\section*{Force correction for incomplete self-consistency in a one-mode model}

\subsection*{The general statement}

I take a fixed number of Kohn--Sham electrons in a fixed periodic cell of volume $\Omega$. The ions at $\boldsymbol\tau_I$ act through a local potential $v_{\rm ext}$, and the basis does not move with them. Densities are number densities, potentials are potential energies of an electron, and $\langle a,b\rangle=\int_\Omega a\,b\,d^3r$. The band energy $B[V]$ is the ground-state energy of independent electrons in the potential $V$. The Hartree plus exchange-correlation energy is $E_{\rm Hxc}[n]$, with derivative $v_{\rm Hxc}[n]$. I assume that both functionals are smooth, so that $\chi=\delta^2B/\delta V^2$ and $K=\delta v_{\rm Hxc}/\delta n$ are symmetric operators.

An input density gives the potential $V=v_{\rm ext}+v_{\rm Hxc}[n_{\rm in}]$, the output density $n_{\rm out}=\delta B/\delta V$ and the residual $R=n_{\rm out}-n_{\rm in}$. With the ion--ion energy $E_{\rm ion}$, the Harris functional is
\begin{equation}
E=B[V]-\langle n_{\rm in},v_{\rm Hxc}[n_{\rm in}]\rangle+E_{\rm Hxc}[n_{\rm in}]+E_{\rm ion}.
\label{eq:harris}
\end{equation}
I write $\partial_I$ for the derivative with respect to one Cartesian component of $\boldsymbol\tau_I$, and $F_I$ for that component of the force. Differentiating at fixed $n_{\rm in}$ gives the Hellmann--Feynman force,
\begin{equation}
F_I^{\rm HF}=-\langle n_{\rm out},\partial_Iv_{\rm ext}\rangle-\partial_IE_{\rm ion}.
\label{eq:hf}
\end{equation}
When I vary $n_{\rm in}$ instead, the first three terms of \eqref{eq:harris} contribute $Kn_{\rm out}$, $-v_{\rm Hxc}-Kn_{\rm in}$ and $v_{\rm Hxc}$, so $\delta E/\delta n_{\rm in}=KR$. This vanishes at the self-consistent density $n_{\rm sc}$, where \eqref{eq:hf} becomes the self-consistent force $F_I^{\rm sc}=-\partial_IE_{\rm sc}$.

Now I write $n_{\rm in}$ as a sum of atomic densities $n_{{\rm atom},I}$, each moving rigidly with its ion, plus a remainder that I hold fixed. The total derivative of $E$ then adds $-\langle KR,\partial_In_{{\rm atom},I}\rangle$ to the force. Since $KR=v_{\rm Hxc}[n_{\rm out}]-v_{\rm Hxc}[n_{\rm in}]+O(R^2)$, this term agrees to first order in $R$ with the correction
\begin{equation}
\Delta F_I=-\int_\Omega\bigl(v_{\rm Hxc}[n_{\rm out}]-v_{\rm Hxc}[n_{\rm in}]\bigr)\,\partial_In_{{\rm atom},I}\,d^3r .
\label{eq:corr}
\end{equation}

To find the force errors I put $\delta=n_{\rm in}-n_{\rm sc}$ and assume that $1-\chi K$ is invertible. To first order $n_{\rm out}-n_{\rm sc}=\chi K\delta$, and hence $R=-(1-\chi K)\delta$. Differentiating the self-consistency condition gives $(1-\chi K)\,\partial_In_{\rm sc}=\chi\,\partial_Iv_{\rm ext}$. Because $K(1-\chi K)$ is symmetric,
\[
\langle KR,\partial_In_{\rm sc}\rangle=-\langle\delta,K\chi\,\partial_Iv_{\rm ext}\rangle=-\langle n_{\rm out}-n_{\rm sc},\partial_Iv_{\rm ext}\rangle
\]
to that order. By \eqref{eq:hf} the last expression is the error of the Hellmann--Feynman force, so
\begin{align}
F_I^{\rm HF}-F_I^{\rm sc}&=\langle KR,\partial_In_{\rm sc}\rangle+O(R^2),
\label{eq:genhf}\\
F_I^{\rm HF}+\Delta F_I-F_I^{\rm sc}&=\langle KR,\partial_In_{\rm sc}-\partial_In_{{\rm atom},I}\rangle+O(R^2).
\label{eq:gencorr}
\end{align}

\subsection*{A model with one density mode}

I put $N$ monovalent ions in a uniform electron gas of density $n_0=N/\Omega$ and keep one pair of reciprocal lattice vectors $\pm\mathbf G$, directed along $x$. The varying part of each density or potential is $a\,e^{iGx}+\bar a\,e^{-iGx}$, where the bar means complex conjugation. From here on the symbol of a field stands for its coefficient $a$, and
\begin{equation}
\langle a,b\rangle=\Omega\,(\bar a\,b+a\,\bar b).
\label{eq:product}
\end{equation}
The ions enter through their coordinates $x_I$ in the structure factor,
\[
S=\sum_Ie^{-iGx_I},\qquad S_I'=\partial_IS=-iG\,e^{-iGx_I}.
\]
The external potential is $wS/\Omega$, where $w$ is the Fourier transform of one ion's pseudopotential. The atomic density of ion $I$ is $f e^{-iGx_I}/\Omega$, where $f$ is its form factor. Both $w$ and $f$ are real for spherical atoms.

I define the model by two quadratic functionals, with constants dropped:
\begin{equation}
B=\Omega\chi|V|^2,\qquad E_{\rm Hxc}=\Omega K|n|^2 .
\label{eq:model}
\end{equation}
Here $\chi<0$ and $K>0$ are numbers. With \eqref{eq:product} the derivatives are $n_{\rm out}=\chi V$ and $v_{\rm Hxc}=Kn$. The ion--ion force is the same in $F_I^{\rm HF}$ and $F_I^{\rm sc}$ and cancels from every error, so I drop $E_{\rm ion}$ and quote electronic forces. The Harris functional \eqref{eq:harris} becomes a function of one complex number:
\begin{equation}
E=\Omega\chi\left|\frac{wS}{\Omega}+Kn_{\rm in}\right|^2-\Omega K|n_{\rm in}|^2 .
\label{eq:modelharris}
\end{equation}

\subsection*{Solution in closed form}

The self-consistency condition $n=\chi(wS/\Omega+Kn)$ is linear. With $D=1-\chi K>1$, its solution and energy are
\begin{equation}
n_{\rm sc}=\frac{f_{\rm sc}S}{\Omega},\qquad f_{\rm sc}=\frac{\chi w}{D},\qquad E_{\rm sc}=\frac{\chi w^2|S|^2}{\Omega D}.
\label{eq:sc}
\end{equation}
The self-consistent density is thus a sum of rigid screening clouds with form factor $f_{\rm sc}$. For one ion $|S|=1$ and the force vanishes, so a pair of ions is the smallest case with a self-consistent force. There $|S|^2=2+2\cos G(x_1-x_2)$, and
\begin{equation}
F_1^{\rm sc}=-F_2^{\rm sc}=\frac{2wf_{\rm sc}G}{\Omega}\sin G(x_1-x_2).
\label{eq:fsc}
\end{equation}

For an arbitrary input, $n_{\rm out}-n_{\rm sc}=\chi K\delta$ and $R=-D\delta$ hold with no remainder. When I expand \eqref{eq:modelharris} about $n_{\rm sc}$, the terms linear in $\delta$ cancel and leave
\begin{equation}
E-E_{\rm sc}=-\Omega KD|\delta|^2=-\frac{\Omega K}{D}|R|^2 .
\label{eq:eerr}
\end{equation}
The energy error is quadratic in the residual, and $n_{\rm sc}$ is a maximum of the model's Harris functional.

The Hellmann--Feynman force \eqref{eq:hf} is $F_I^{\rm HF}=-2w\,{\rm Re}(\bar n_{\rm out}S_I')$. I insert $n_{\rm out}=n_{\rm sc}-\chi KR/D$ and define
\[
g_I=K\,(\bar R\,S_I'+R\,\overline{S_I'}),
\]
which has the dimension of a force and is linear in $R$. The correction \eqref{eq:corr} follows from \eqref{eq:product} with the coefficients $KR$ and $fS_I'/\Omega$. The results are
\begin{align}
F_I^{\rm HF}-F_I^{\rm sc}&=f_{\rm sc}\,g_I,
\label{eq:mhf}\\
\Delta F_I&=-f\,g_I,
\label{eq:mcorr}\\
F_I^{\rm HF}+\Delta F_I-F_I^{\rm sc}&=(f_{\rm sc}-f)\,g_I .
\label{eq:mrest}
\end{align}

I can reach \eqref{eq:mrest} a second way, from the energy. When the atomic charge moves with the ion, $\partial_I\delta=(f-f_{\rm sc})S_I'/\Omega$. Differentiating \eqref{eq:eerr} along this path gives
\[
-\partial_I(E-E_{\rm sc})=\Omega KD\,(\bar\delta\,\partial_I\delta+\delta\,\partial_I\bar\delta)=(f_{\rm sc}-f)\,g_I .
\]
So $F_I^{\rm HF}+\Delta F_I$ is minus the total derivative of the Harris energy, for a residual of any size. The same step explains how a quadratic energy error yields a linear force error: the derivative replaces one factor $\delta$ by $\partial_I\delta$, which does not shrink as the input converges.

For $f_{\rm sc}g_I\ne0$ the ratio of the corrected to the uncorrected error is
\begin{equation}
\rho=1-\frac{f}{f_{\rm sc}} .
\label{eq:rho}
\end{equation}
It is independent of the residual and of the ion positions. The correction reduces the magnitude of the error if and only if $0<f/f_{\rm sc}<2$.

\subsection*{One step of molecular dynamics}

I let ion 1 move from $x_1-u$ to $x_1$ while ion 2 stays in place, and I suppose that the density was converged before the move. The structure factor changes by $\Delta S=e^{-iGx_1}(1-e^{iGu})$. As the new input I take the old density plus $sf\,\Delta S/\Omega$. The choice $s=0$ reuses the old density, and $s=1$ carries the atomic charge along. Then
\[
R=\frac{D\,(f_{\rm sc}-sf)\,\Delta S}{\Omega},\qquad {\rm Re}\bigl(\overline{\Delta S}\,S_1'\bigr)=G\sin Gu,\qquad|\Delta S|^2=4\sin^2\frac{Gu}{2}.
\]
With $C=2KDG\sin(Gu)/\Omega$, a single evaluation of the output density leaves the errors
\begin{align}
F_1^{\rm HF}-F_1^{\rm sc}&=f_{\rm sc}\,(f_{\rm sc}-sf)\,C,
\label{eq:stephf}\\
F_1^{\rm HF}+\Delta F_1-F_1^{\rm sc}&=(f_{\rm sc}-f)(f_{\rm sc}-sf)\,C,
\label{eq:stepcorr}\\
E-E_{\rm sc}&=-\frac{4KD}{\Omega}\,(f_{\rm sc}-sf)^2\sin^2\frac{Gu}{2}.
\label{eq:stepe}
\end{align}
In units of $f_{\rm sc}^2C$, the force error is $1$ with the old density and no correction. It is $\rho$ if I either carry the charge along or add the correction, and $\rho^2$ if I do both. In the last case, for $0<Gu<\pi$ and $f\ne f_{\rm sc}$, the error on the moved ion points along its displacement, whichever side of $f_{\rm sc}$ the form factor lies on.

\subsection*{Numbers for a model of liquid sodium}

I use SI units, with electron mass $m$, elementary charge $e$, Fermi wave number $k_F=(3\pi^2n_0)^{1/3}$ and $\eta=G/2k_F<1$. For $\chi$ I take the zero-temperature Lindhard function,
\begin{equation}
\chi=-\frac{mk_F}{\pi^2\hbar^2}\,\ell(\eta),\qquad\ell(\eta)=\frac{1}{2}+\frac{1-\eta^2}{4\eta}\ln\frac{1+\eta}{1-\eta}.
\label{eq:lindhard}
\end{equation}
For $K$ I take the Coulomb kernel $e^2/\varepsilon_0G^2$ plus local exchange, without correlation. The exchange energy per volume is $-\frac{3}{4}(3/\pi)^{1/3}n^{4/3}e^2/4\pi\varepsilon_0$, whose second derivative at $n_0$ is $-e^2/4\varepsilon_0k_F^2$. The pseudopotential is an empty core, zero inside the radius $r_c$ and Coulombic outside. The atomic density is a Gaussian proportional to $e^{-r^2/2\sigma^2}$ that holds one electron. Thus
\begin{equation}
K=\frac{e^2(1-\eta^2)}{\varepsilon_0G^2},\qquad w=-\frac{e^2\cos Gr_c}{\varepsilon_0G^2},\qquad f=e^{-\sigma^2G^2/2},
\label{eq:ingredients}
\end{equation}
and $\eta<1$ secures the signs $\chi<0$ and $K>0$ used above.

I assume a volume per ion of 40 \AA$^3$, a core radius $r_c=0.9$ \AA\ and a width $\sigma=1.4$ \AA. All numbers below belong to the model with these assumed parameters. Two ions occupy a cubic cell of edge 4.31 \AA, and I keep its shortest wave vector, $G=1.46$ \AA$^{-1}$. With $k_F=0.905$ \AA$^{-1}$ this gives $\eta=0.806$, $K=29.8$ eV\,\AA$^3$, $w=-21.7$ eV\,\AA$^3$ and $D=1.27$. The form factors and their error ratio are
\[
f_{\rm sc}=0.153,\qquad f=0.124,\qquad\rho=0.189.
\]

I place the ions at $x_1=1.5$ \AA\ and $x_2=0$, where \eqref{eq:fsc} gives $F_1^{\rm sc}=-99.2$ meV/\AA. For the displacement I take the thermal velocity component of an ion of mass $M=23$ amu at $T=400$ K, times a step $\Delta t=5$ fs:
\[
u=\Delta t\sqrt{k_BT/M}=0.0190\ \mbox{\AA}.
\]
Then $C=38.2$ meV/\AA. I computed the following entries from the input and output densities, and they agree with \eqref{eq:stephf}--\eqref{eq:stepe}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & old density, $s=0$ & charge carried along, $s=1$\\
\hline
$F_1^{\rm HF}-F_1^{\rm sc}$ (meV/\AA) & $0.898$ & $0.169$\\
$\Delta F_1$ (meV/\AA) & $-0.728$ & $-0.137$\\
$F_1^{\rm HF}+\Delta F_1-F_1^{\rm sc}$ (meV/\AA) & $0.169$ & $0.0319$\\
$E-E_{\rm sc}$ ($\mu$eV) & $-8.53$ & $-0.303$\\
\hline
\end{tabular}
\end{center}

In both columns the correction opposes the error and leaves the fraction $\rho$ of it. If I go on iterating with linear mixing, $n_{\rm in}\to n_{\rm in}+\alpha R$, each iteration multiplies $R$ by $1-\alpha D$. The corrected and uncorrected errors therefore decay at the same rate, and the correction is worth a fixed number of iterations, $\ln|\rho|/\ln|1-\alpha D|$. For $\alpha=0.3$ this number is 3.5.

\subsection*{Dependence on the wave number}

At fixed $n_0$ the form factors depend on $G$ but not on $N$ or $\Omega$, so \eqref{eq:rho} also applies to a mode of a larger cell. With $k_s^2=me^2k_F/\pi^2\varepsilon_0\hbar^2$, equations \eqref{eq:sc}, \eqref{eq:lindhard} and \eqref{eq:ingredients} combine to
\begin{equation}
f_{\rm sc}=\frac{\cos Gr_c}{1-\eta^2+G^2/\bigl(k_s^2\,\ell(\eta)\bigr)} .
\label{eq:form}
\end{equation}
As $G\to0$, both $f_{\rm sc}$ and $f$ tend to $1$, because the screening cloud and the atom each hold one electron. Expanding with $\ell=1+O(\eta^2)$, I find
\begin{equation}
\rho=\left(\frac{\sigma^2-r_c^2}{2}-\frac1{k_s^2}+\frac1{4k_F^2}\right)G^2+O(G^4),
\label{eq:long}
\end{equation}
and the bracket equals 0.421 \AA$^2$. The fraction of the error that survives the correction thus vanishes at long wavelength for any width $\sigma$. At finite wave number \eqref{eq:form} and \eqref{eq:rho} give:

\begin{center}
\begin{tabular}{cccc}
\hline
$\eta$ & $f_{\rm sc}$ & $f$ & $\rho$\\
\hline
$0.1$ & $0.982$ & $0.968$ & $0.0136$\\
$0.5$ & $0.591$ & $0.448$ & $0.241$\\
$0.806$ & $0.153$ & $0.124$ & $0.189$\\
$0.95$ & $0.0100$ & $0.0553$ & $-4.50$\\
\hline
\end{tabular}
\end{center}

In the last row $|\rho|>1$, and the correction enlarges the error. The cause is the node of $w$ at $Gr_c=\pi/2$, which lies at $\eta=0.965$. At the node $f_{\rm sc}=0$, so the Hellmann--Feynman force has no error in this mode, while $\Delta F_I=-fg_I$ introduces one.

Inserting \eqref{eq:form} into \eqref{eq:rho} gives the surviving fraction of the error at each wave number, and I plot this $\rho$ with the two form factors against $\eta$, for $r_c=0.9$ \AA, $\sigma=1.4$ \AA\ and a volume per ion of 40 \AA$^3$. Over most of the range $f$ lies somewhat below $f_{\rm sc}$, so the correction removes the larger part of the error, and it is exact where the two form factors cross. Beyond the crossing $f_{\rm sc}$ falls towards its node at $\eta=0.965$, just outside the plot, and the correction enlarges the error once $\rho$ drops below $-1$.

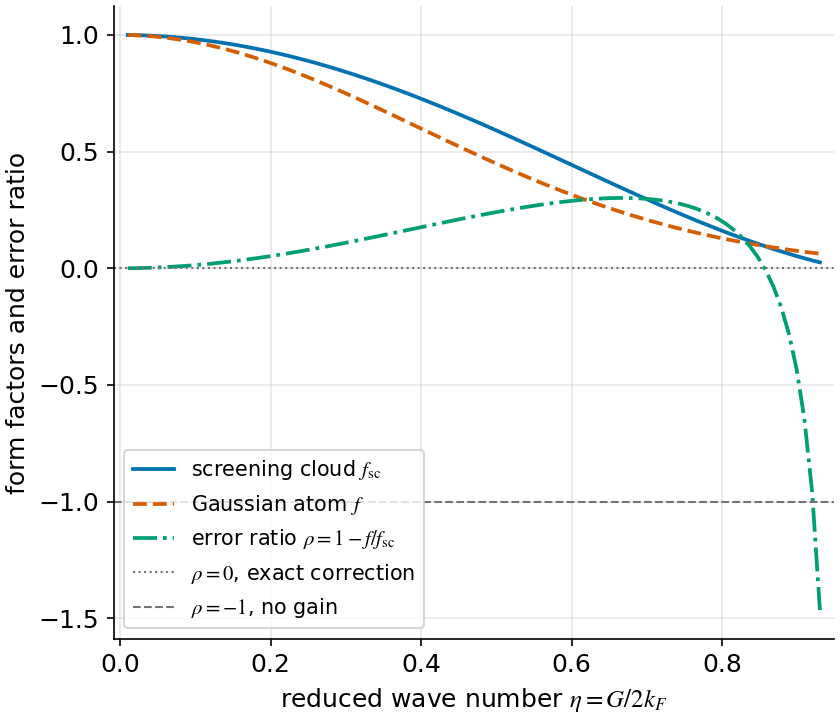

\subsection*{Comparison with the general statement}

In the model $\partial_In_{\rm sc}=f_{\rm sc}S_I'/\Omega$ and $\partial_In_{{\rm atom},I}=fS_I'/\Omega$. By \eqref{eq:product}, the linear terms of \eqref{eq:genhf} and \eqref{eq:gencorr} are then $f_{\rm sc}g_I$ and $(f_{\rm sc}-f)g_I$, which are \eqref{eq:mhf} and \eqref{eq:mrest}. The $O(R^2)$ remainders are absent because $\chi$ and $K$ in \eqref{eq:model} are constants.

The Hellmann--Feynman error is the potential residual $KR$ paired with the displacement derivative of the self-consistent density. The correction \eqref{eq:corr} subtracts the same pairing with the derivative of the atomic density. If the two derivatives coincide, \eqref{eq:gencorr} makes the corrected error second order in $R$. The model realises this for $f=f_{\rm sc}$, where the corrected force equals $F_I^{\rm sc}$ for every input density. For any other $f$ the corrected error stays linear in the residual, with the coefficient $f_{\rm sc}-f$ in place of $f_{\rm sc}$.